**Flux through a surface on the reaction path**

Several bottlenecks in series can transmit less flux than the narrowest of them would alone. The unified statistical formula expresses this reduction through the sums of states at the minima and maxima of the flux along the reaction path.

Consider a system with F internal degrees of freedom, total energy E and total angular momentum J = 0. Let s be the mass-weighted distance along the path, increasing from reactants (left) to products (right), and let Q_k, P_k (k = 1, …, F−1) be the transverse normal coordinates and momenta. The reaction-path Hamiltonian is

H = ½[p_s − π]²/g² + H_⊥,
H_⊥ = V₀(s) + Σ_k [½P_k² + ½ω_k(s)²Q_k²],

with π = Σ_kl B_kl(s)Q_kP_l and g = 1 + Σ_k B_kF(s)Q_k. The functions B_kl couple transverse modes to one another and B_kF describes the curvature of the path. Assume g > 0 throughout the accessible region.

Fill phase space uniformly at energy E, with density δ(E − H)/h^F. By Liouville's theorem this equilibrium ensemble is stationary. The rate, per unit energy, of left-to-right crossings of a surface s = constant is

Φ(s,E) = h^(−F) ∫dQ dP ∫dp_s δ(E − H) ṡ Θ(ṡ),

where Θ is the unit step function. Hamilton's equation gives ṡ = ∂H/∂p_s = (p_s − π)/g², which is positive for p_s > π. At fixed s, Q and P, therefore, ṡ dp_s = dH, and H runs from H_⊥ to infinity:

∫dp_s δ(E − H) ṡ Θ(ṡ) = ∫_{H_⊥}^∞ dH δ(E − H) = Θ(E − H_⊥).

Both couplings have dropped out, and

Φ(s,E) = N(s,E)/h,
N(s,E) = h^(−(F−1)) ∫dQ dP Θ(E − H_⊥).

N(s,E) is the classical sum of states of the transverse motion. Time reversal gives the same rate for right-to-left crossings. In the semiclassical version used below, the phase-space volume is replaced by the number of transverse quantum levels with energy up to E.

**Premises of the statistical model**

Let N(s,E) have k minima along s, at surfaces S₁, …, S_k, with positive values N₁, …, N_k. Between S_j and S_{j+1} let T_j be the surface where N(s,E) is largest, with value M_j. It follows that

M_j ≥ N_j and M_j ≥ N_{j+1}.  (1)

The dynamics enters through three premises.

(a) A trajectory that crosses a minimum surface S_i towards a neighbouring maximum surface reaches that maximum surface before it can cross S_i again.

(b) A trajectory that leaves through S₁ to the left, or through S_k to the right, does not return.

(c) The probability of what follows a crossing of T_j in a given direction is independent of the trajectory's earlier history. It equals the average over all equilibrium crossings of T_j in that direction.

The branching probabilities now follow by counting. In the equilibrium ensemble, T_j is crossed to the right at the rate M_j/h and S_{j+1} at the rate N_{j+1}/h. Follow a rightward crossing of S_{j+1} backwards in time. By premise (a), applied to the time-reversed trajectory, it meets T_j before it meets S_{j+1} again. Each rightward crossing of S_{j+1} is thus paired with one rightward crossing of T_j, namely the last one before it. Hence

P(T_j → S_{j+1}) = N_{j+1}/M_j.  (2)

The remaining fraction, 1 − N_{j+1}/M_j, crosses T_j back to the left. Trajectories that enter the region between T_j and S_{j+1} and never leave have zero measure, provided that the region has finite phase-space volume, which is assumed here. The mirror-image argument gives, for leftward crossings,

P(T_j → S_j) = N_j/M_j.  (3)

Inequality (1) ensures that both probabilities lie between 0 and 1.

**Two bottlenecks: summing the recrossings**

Now fill the incoming reactant states alone, leaving the incoming product states empty. Define N(E) so that N(E)/h is the rate per unit energy at which trajectories from reactants reach products. If ρ_r(E) is the reactant density of states, the microcanonical rate constant is k(E) = N(E)/[hρ_r(E)].

Take k = 2 and write M for M₁, p₁ = N₁/M and p₂ = N₂/M. By premise (b), trajectories enter through S₁ at the rate N₁/h. By premise (a), all of them reach T₁ moving to the right. Each then has these possibilities:

• It passes S₂ with probability p₂ and becomes product.
• It turns back across T₁ with probability 1 − p₂. It then leaves through S₁ with probability p₁, or crosses T₁ to the right once more with probability 1 − p₁.

One unsuccessful round trip has probability (1 − p₂)(1 − p₁). By premise (c), this factor is the same for each round trip. Summing over the number n of round trips before success gives

N = N₁ p₂ Σ_{n=0}^∞ [(1 − p₁)(1 − p₂)]ⁿ
 = N₁p₂/[1 − (1 − p₁)(1 − p₂)]
 = N₁p₂/(p₁ + p₂ − p₁p₂).

The series converges because p₁ and p₂ are positive and at most 1. Inserting their values,

N = (N₁N₂/M)/[(N₁ + N₂)/M − N₁N₂/M²]
 = N₁N₂/(N₁ + N₂ − N₁N₂/M).

The reciprocal is

1/N = 1/N₁ + 1/N₂ − 1/M.  (4)

**Extension to a chain**

Let A_i/h be the rate at which trajectories from reactants pass S_i for the first time. Two statements will be proved together by induction:

(i) 1/A_{i+1} = 1/A_i + 1/N_{i+1} − 1/M_i, with A₁ = N₁.
(ii) A trajectory crossing T_i to the left returns to reactants before crossing T_i again with probability A_i/M_i.

For i = 1, statement (ii) is equation (3). Suppose that (ii) holds for some i and that A_i ≤ N_i, which is true for i = 1. Set p = A_i/M_i and p′ = N_{i+1}/M_i. By premise (a), trajectories from reactants first reach T_i at the rate A_i/h. From there they pass S_{i+1} with probability p′ or turn back. Those that turn back are lost to reactants with probability p or cross T_i to the right again. The same geometric series as before gives

A_{i+1} = A_i p′/D, D = p + p′ − pp′,  (5)

and its reciprocal is statement (i).

To carry (ii) forward, start with a leftward crossing of T_{i+1}. By (3), it passes S_{i+1} with probability N_{i+1}/M_{i+1}, and by (a) it then reaches T_i. From this leftward crossing of T_i, the probability of returning to reactants before passing S_{i+1} to the right is

p Σ_{n=0}^∞ [(1 − p)(1 − p′)]ⁿ = p/D.

A trajectory that does pass S_{i+1} to the right reaches T_{i+1}, so it does not contribute. The required probability is therefore

(N_{i+1}/M_{i+1})(p/D) = N_{i+1}A_i/(M_{i+1}M_iD) = A_{i+1}/M_{i+1},

where the last step uses (5). This is (ii) for the next surface. Statement (i) also gives

1/A_{i+1} − 1/N_{i+1} = 1/A_i − 1/M_i ≥ 0,

because A_i ≤ N_i ≤ M_i. Hence A_{i+1} ≤ N_{i+1}, and the induction can continue.

By premise (b), passage of S_k forms products, so N = A_k. Adding the recurrences (i) gives the unified statistical formula

1/N = Σ_{i=1}^k 1/N_i − Σ_{j=1}^{k−1} 1/M_j.  (6)

**Limits and bounds**

For two bottlenecks, let N₁ ≤ N₂. If M = N₂, equation (4) gives N = N₁, the transition-state result for the narrower bottleneck: every trajectory that reaches T₁ from the left goes on to products. In the deep-well limit, M → ∞ at fixed N₁ and N₂,

N → N₁N₂/(N₁ + N₂).

The well then sends trajectories out through the two bottlenecks in the ratio N₁ : N₂.

Equation (4) connects these two limits, as the plot of N/N₁ against M/N₂ shows for the fixed ratios N₂/N₁ = 1, 2 and 5. Each curve starts at 1, where M = N₂, and falls towards its deep-well value N₂/(N₁ + N₂) as M grows. The reduction is strongest for two equal bottlenecks and weakens as the second one becomes wider.

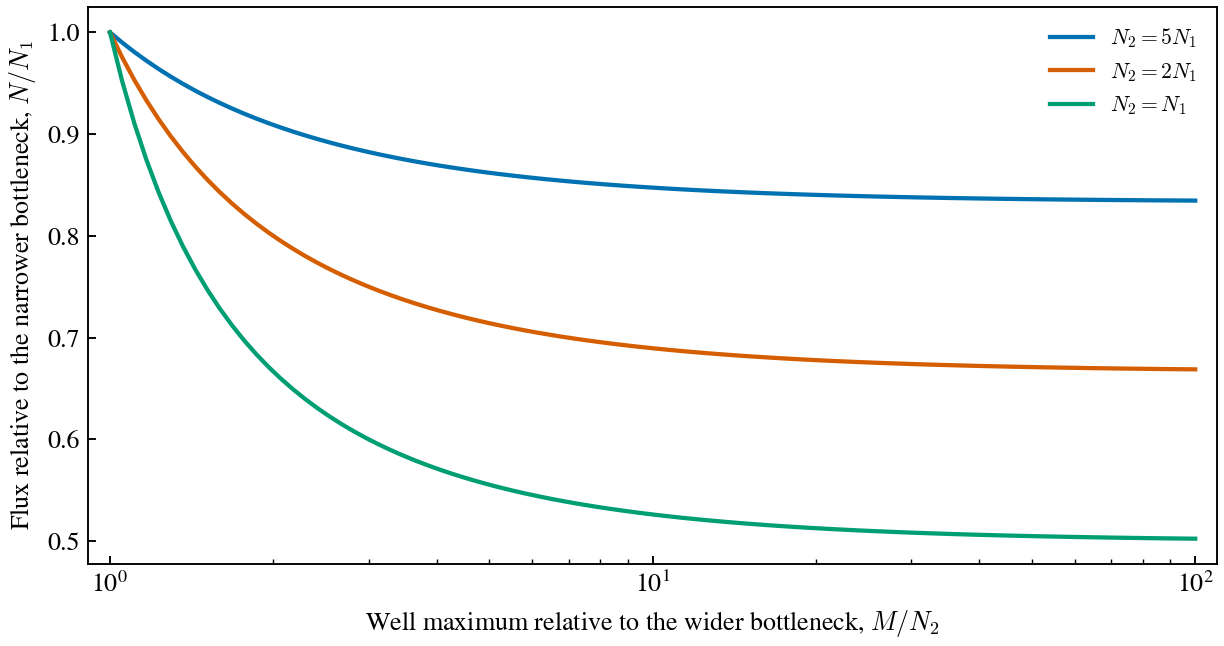

For a chain, choose any bottleneck m and regroup (6):

1/N = 1/N_m + Σ_{j<m}(1/N_j − 1/M_j) + Σ_{j≥m}(1/N_{j+1} − 1/M_j).

By (1), no bracket is negative, so N ≤ N_m for every m. Dropping the negative terms in (6) gives 1/N ≤ Σ_i 1/N_i ≤ k/N_min, where N_min is the smallest N_i. Together,

N_min/k ≤ N ≤ N_min.  (7)

For two bottlenecks the lower bound is N_min/2. The upper bound N_min is the microcanonical variational result, obtained by placing one dividing surface at the lowest minimum of N(s,E).

**Illustration: Cl⁻ + CH₃Cl exchange**

Model the exchange of a labelled chlorine as a symmetric path with two wells. The label distinguishes products from reactants, and its effect on the masses is left out of the model. There are three bottlenecks: entrance S₁, central barrier S₂ and exit S₃. The wells contain T₁ and T₂. Symmetry gives N₁ = N₃ = N_a and M₁ = M₂ = M; write N₂ = N_b. Equation (6) becomes

1/N = 2/N_a + 1/N_b − 2/M.  (8)

The six atoms have F = 12 internal degrees of freedom at J = 0, of which 11 are transverse to the path. The model assumes that four transverse modes are active and that the other seven stay in their ground states. At each surface the active modes are assumed harmonic with a common quantum ħω. Let V be the lowest transverse level there, zero-point energy included. Energies are measured from the ground level of the separated reactants, and E = 400 meV. The assumed parameters are:

Entrance and exit: V = 10 meV, ħω = 18 meV
Central barrier: V = 80 meV, ħω = 22 meV
Wells: V = −400 meV, ħω = 19 meV

At a surface, up to m = ⌊(E − V)/ħω⌋ quanta can be distributed over the four modes. Adding the number of unused quanta as a fifth non-negative integer turns the count into the number of ways to write m as an ordered sum of five such integers:

N(s,E) = (m + 4)(m + 3)(m + 2)(m + 1)/24.

The three values of m are 21, 14 and 42, in the order listed. They give

N_a = 12650, N_b = 3060, M = 163185.

Here N_b < N_a, and both are smaller than M, consistent with (1). Equation (8) then yields

N = 2116.

The variational result with a single dividing surface is N_b, so recrossing lowers the rate constant to 0.691 of its variational value. Of the trajectories that enter through S₁, a fraction N/N_a = 0.167 completes the exchange and the rest return to reactants. Omitting the well term 2/M would give 2062, below the full result.

The branching equations provide a check that does not use (6). Let a = N_a/M and b = N_b/M. Let u₁, u₂ be the probabilities of reaching products after a rightward crossing of T₁, T₂, and v₁, v₂ those after a leftward crossing. Then

u₁ = bu₂ + (1 − b)v₁, v₁ = (1 − a)u₁,
u₂ = a + (1 − a)v₂, v₂ = bv₁ + (1 − b)u₂.

The first and last equations give u₁ − v₁ = u₂ − v₂ = b(u₂ − v₁). Call this common value j. The other two give j = au₁ = a(1 − v₂). Thus v₁ = j/a − j and u₂ = 1 − j/a + j, and j = b(u₂ − v₁) becomes

j(2/a + 1/b − 2) = 1.

Since N = N_au₁ = N_aj/a = Mj, this reproduces (8). Numerical solution of the four equations gives N = 2116, in agreement with the value from the unified statistical formula.